Dear colleague,

A sphere of diameter $d$ that rests on a flat substrate and is coated conformally to a thickness $t$ produces a nodule whose diameter at the film surface is
\begin{equation}\label{law}
D=\sqrt{8\,d\,t}.
\end{equation}
I derive this from a model with two growth fronts, evaluate it for your Mo particle of $d=100$~nm under $t=280$~nm of Mo/Si mirror, and then compare it with the general statement for a seed of any shape.

\medskip\noindent\textbf{Premises.}
The substrate fills $z\le 0$. The seed is a rigid sphere of radius $r=d/2$ with its centre at height $z=r$, and $\rho$ is the horizontal distance from the vertical axis through that centre. The thickness $t$ is measured on the flat film far from the seed and serves as the time variable. Conformal means that every surface element advances along its normal by the same amount, whatever its orientation: the solid at thickness $t$ consists of all points within a distance $t$ of the initial solid. This premise excludes shadowing, transport along the surface and changes of volume after deposition.

A point lies within $t_1+t_2$ of the initial solid precisely when it lies within $t_2$ of the solid coated to $t_1$. Successive layers therefore act as one layer of their total thickness. I assume that both the Mo and the Si layers grow conformally. No material constant then enters, and the numbers below are those of this geometrical model.

\medskip\noindent\textbf{The two fronts.}
A point outside the initial solid is at distance $z$ from the substrate and at distance $s-r$ from the seed, where
\begin{equation}\label{dist}
s=\sqrt{\rho^2+(z-r)^2}
\end{equation}
is its distance from the seed's centre. It has been coated once the smaller of the two distances is at most $t$. The coated solid is thus the union of a half-space $z\le h$ and a ball $s\le R$, with
\begin{equation}\label{fronts}
h=t,\qquad R=r+t .
\end{equation}
These two numbers describe the whole three-dimensional surface without further approximation. The rim of the nodule is the line where the two fronts meet, so neither of them can be dropped.

The top of the ball is at height $r+R$. The dome therefore stands above the flat film by
\begin{equation}\label{height}
H=r+R-h=d
\end{equation}
at every thickness. The rim is a circle of radius $a$ in the plane $z=h$. Putting $s=R$ and $z=h$ in Eq.~\eqref{dist} gives
\begin{equation}\label{rim}
a^2=R^2-(h-r)^2=(R-h+r)(R+h-r)=d\cdot 2t .
\end{equation}
With $D=2a$ this is Eq.~\eqref{law}, for every $t>0$. The first factor is the dome height, which stays constant because the two fronts advance equally. The second starts from zero because the seed touches the substrate, and it grows as $2t$.

\medskip\noindent\textbf{The shape of the nodule.}
Material grown from the seed and material grown from the substrate meet where the two distances are equal, $s-r=z$. Squaring $s=z+r$ gives the buried boundary of the nodule,
\begin{equation}\label{seam}
\rho^2=4rz=2dz .
\end{equation}
This is a paraboloid with its vertex at the contact point and its focus at the centre of the seed. The rim is its section at $z=t$.

Let $\theta$ be the polar angle of the rim, measured at the seed's centre from the upward vertical. It is also the angle between the outward normals of the two fronts at the rim, and
\begin{equation}\label{angle}
\cos\theta=\frac{h-r}{R}=\frac{2t-d}{2t+d},\qquad \sin\theta=\frac{a}{R}.
\end{equation}
For $t<d/2$ the angle is obtuse, and the rim lies hidden below the equator of the ball. The width $W$ that you would see from above is then $2R$. For $t\ge d/2$ the rim is the widest part of the dome. Hence
\begin{equation}\label{plan}
W=\begin{cases} d+2t, & t<d/2,\\ \sqrt{8dt}, & t\ge d/2. \end{cases}
\end{equation}
The two branches join at $t=d/2$, since $(d+2t)^2-8dt=(d-2t)^2$.

A volume balance checks Eq.~\eqref{rim}. The dome is a spherical cap of height $d$ and area $2\pi Rd$, and it replaces a flat area $\pi a^2=2\pi dt$. The surface in excess of a flat film is therefore $\pi d^2$ at every thickness, and under conformal growth the excess volume must increase at that rate. Direct integration over the cap confirms it:
\begin{equation}\label{volume}
V=\pi\int_t^{t+d}\left[R^2-(z-r)^2\right]dz=\frac{\pi d^3}{6}+\pi d^2t .
\end{equation}

\medskip\noindent\textbf{Your mirror.}
At the top of the stack the nodule has a diameter $D=473$~nm, which is 4.73 times that of the particle. Its dome is $H=100$~nm high, has a radius of curvature $R=330$~nm and meets the flat film at a slope of 45.8 degrees. By Eq.~\eqref{volume} its volume is $1+6t/d=17.8$ times that of the particle.

For the interior I take an assumed period $p=7$~nm, so that the stack has 40 periods. The top of period $n$ was the free surface when the thickness was $t_n=np$. Equations~\eqref{law}, \eqref{angle} and \eqref{plan} with $t_n$ in place of $t$ then give the rim diameter $D_n$ and the angle $\theta_n$ of that interface, and the width $W_n$ seen from above had the coating stopped there.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$n$ & $t_n$ (nm) & $D_n$ (nm) & $W_n$ (nm) & $\theta_n$ (degrees)\\
\hline
1 & 7 & 74.8 & 114.0 & 139.0\\
5 & 35 & 167.3 & 170.0 & 100.2\\
10 & 70 & 236.6 & 236.6 & 80.4\\
20 & 140 & 334.7 & 334.7 & 61.7\\
40 & 280 & 473.3 & 473.3 & 45.8\\
\hline
\end{tabular}
\end{center}

The first two rows have an overhang, which disappears at a thickness of 50~nm. From the third row to the last the thickness grows fourfold and the diameter doubles.

\medskip\noindent\textbf{A seed of any shape.}
Keep the conformal premise, but let the seed be any bounded body resting on the substrate. Let its highest point be at height $H$, and let the whole seed lie within a horizontal distance $b$ of the vertical line through that point. The coated seed reaches up to $H+t$, so the nodule again stands $H$ above the film. Take $t\ge H$.

Each point of the seed, at height $z'$, contributes a ball of radius $t$ to the coated solid. That ball cuts the plane $z=t$ in a disc of radius
\begin{equation}\label{disc}
w(z')=\sqrt{t^2-(t-z')^2}=\sqrt{2tz'-z'^2}.
\end{equation}
The section of the nodule at the film surface is the union of these discs. Since $w$ increases with $z'$ up to $z'=t$, the highest point has the largest disc. The section therefore contains a disc of radius $w(H)$ and is contained in one of radius $w(H)+b$. Its width $D$ in any horizontal direction lies between $2w(H)$ and $2w(H)+2b$, that is,
\begin{equation}\label{bounds}
\sqrt{1-\frac{H}{2t}}\;\le\;\frac{D}{\sqrt{8Ht}}\;\le\;\sqrt{1-\frac{H}{2t}}+\frac{b}{\sqrt{2Ht}} .
\end{equation}
Both bounds tend to 1 as $t\to\infty$. This is the general statement: under a thick conformal film every bounded seed approaches the parabolic law $D=\sqrt{8Ht}$, and the length that enters is its height.

For the sphere, $H=d$, the two-front model shows that this limiting form already holds at finite thickness. The discs give the same answer. The point of the seed's surface at polar angle $\theta$ is $r\sin\theta$ from the axis and at height $z'=r(1+\cos\theta)$. Equation~\eqref{angle} gives $t-z'=t\cos\theta$, so its disc has radius $t\sin\theta$ and reaches out to $(r+t)\sin\theta=a$. No disc reaches farther, because all of them lie in the ball $s\le R$. In your stack the rim is thus set by the ring of seed points at height 84.8~nm.

Two model seeds with the same height as your particle attain the bounds of Eq.~\eqref{bounds}. A thin upright needle, with $b=0$, attains the lower one. An upright cylinder of diameter $d$, with $b=d/2$ measured from its axis, attains the upper one. Under your stack the three seeds give the following.

\begin{center}
\begin{tabular}{lrr}
\hline
Seed & $D$ (nm) & $D^2/(8Ht)$\\
\hline
Needle & 429 & 0.821\\
Sphere & 473 & 1\\
Cylinder & 529 & 1.25\\
\hline
\end{tabular}
\end{center}

All three domes are 100~nm high, so it is the width that tells them apart. If you measure the height $H$ and the rim diameter $D$ of one nodule, a conformally coated sphere gives you its diameter twice, as $d=H$ and as $d=D^2/(8t)$. If the two values disagree, the seed is not a sphere resting on the substrate, or the growth is not conformal, or both.

The plot below shows the ratio of these two values, $D^2/(8Ht)$, against the thickness for $t\ge H$, for the three seeds of height $H=100$~nm. The sphere gives 1 at every thickness, while the needle approaches 1 from below and the cylinder, much more slowly, from above. At your $t=280$~nm the cylinder is near its largest departure, with a ratio of 1.25 against 0.821 for the needle.

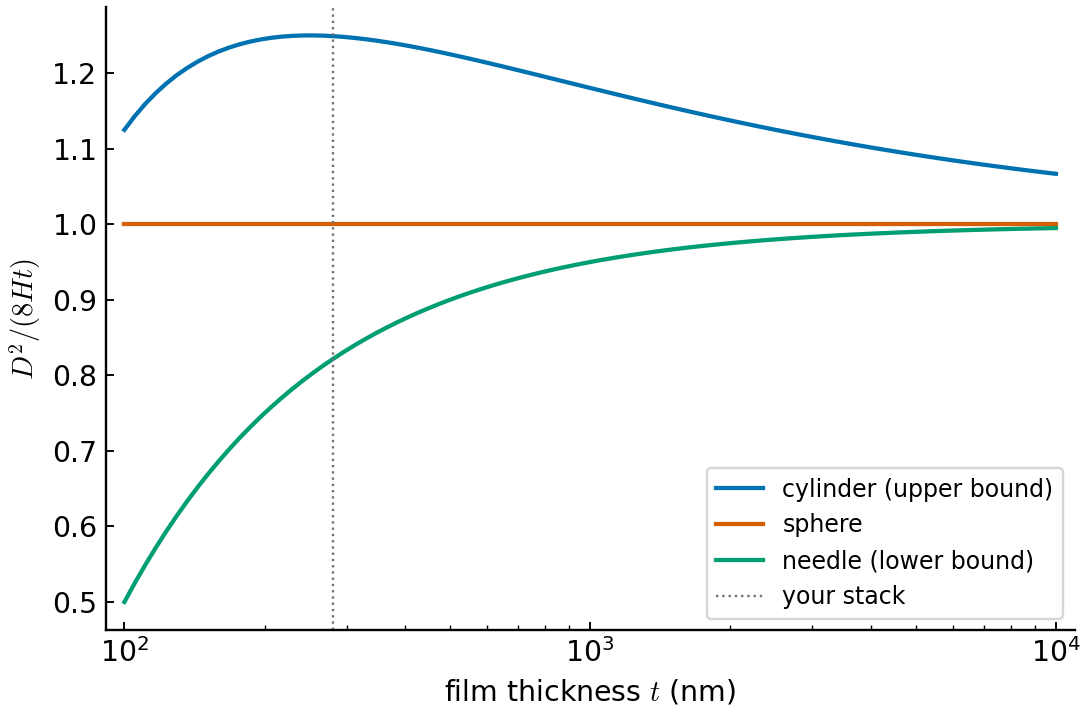

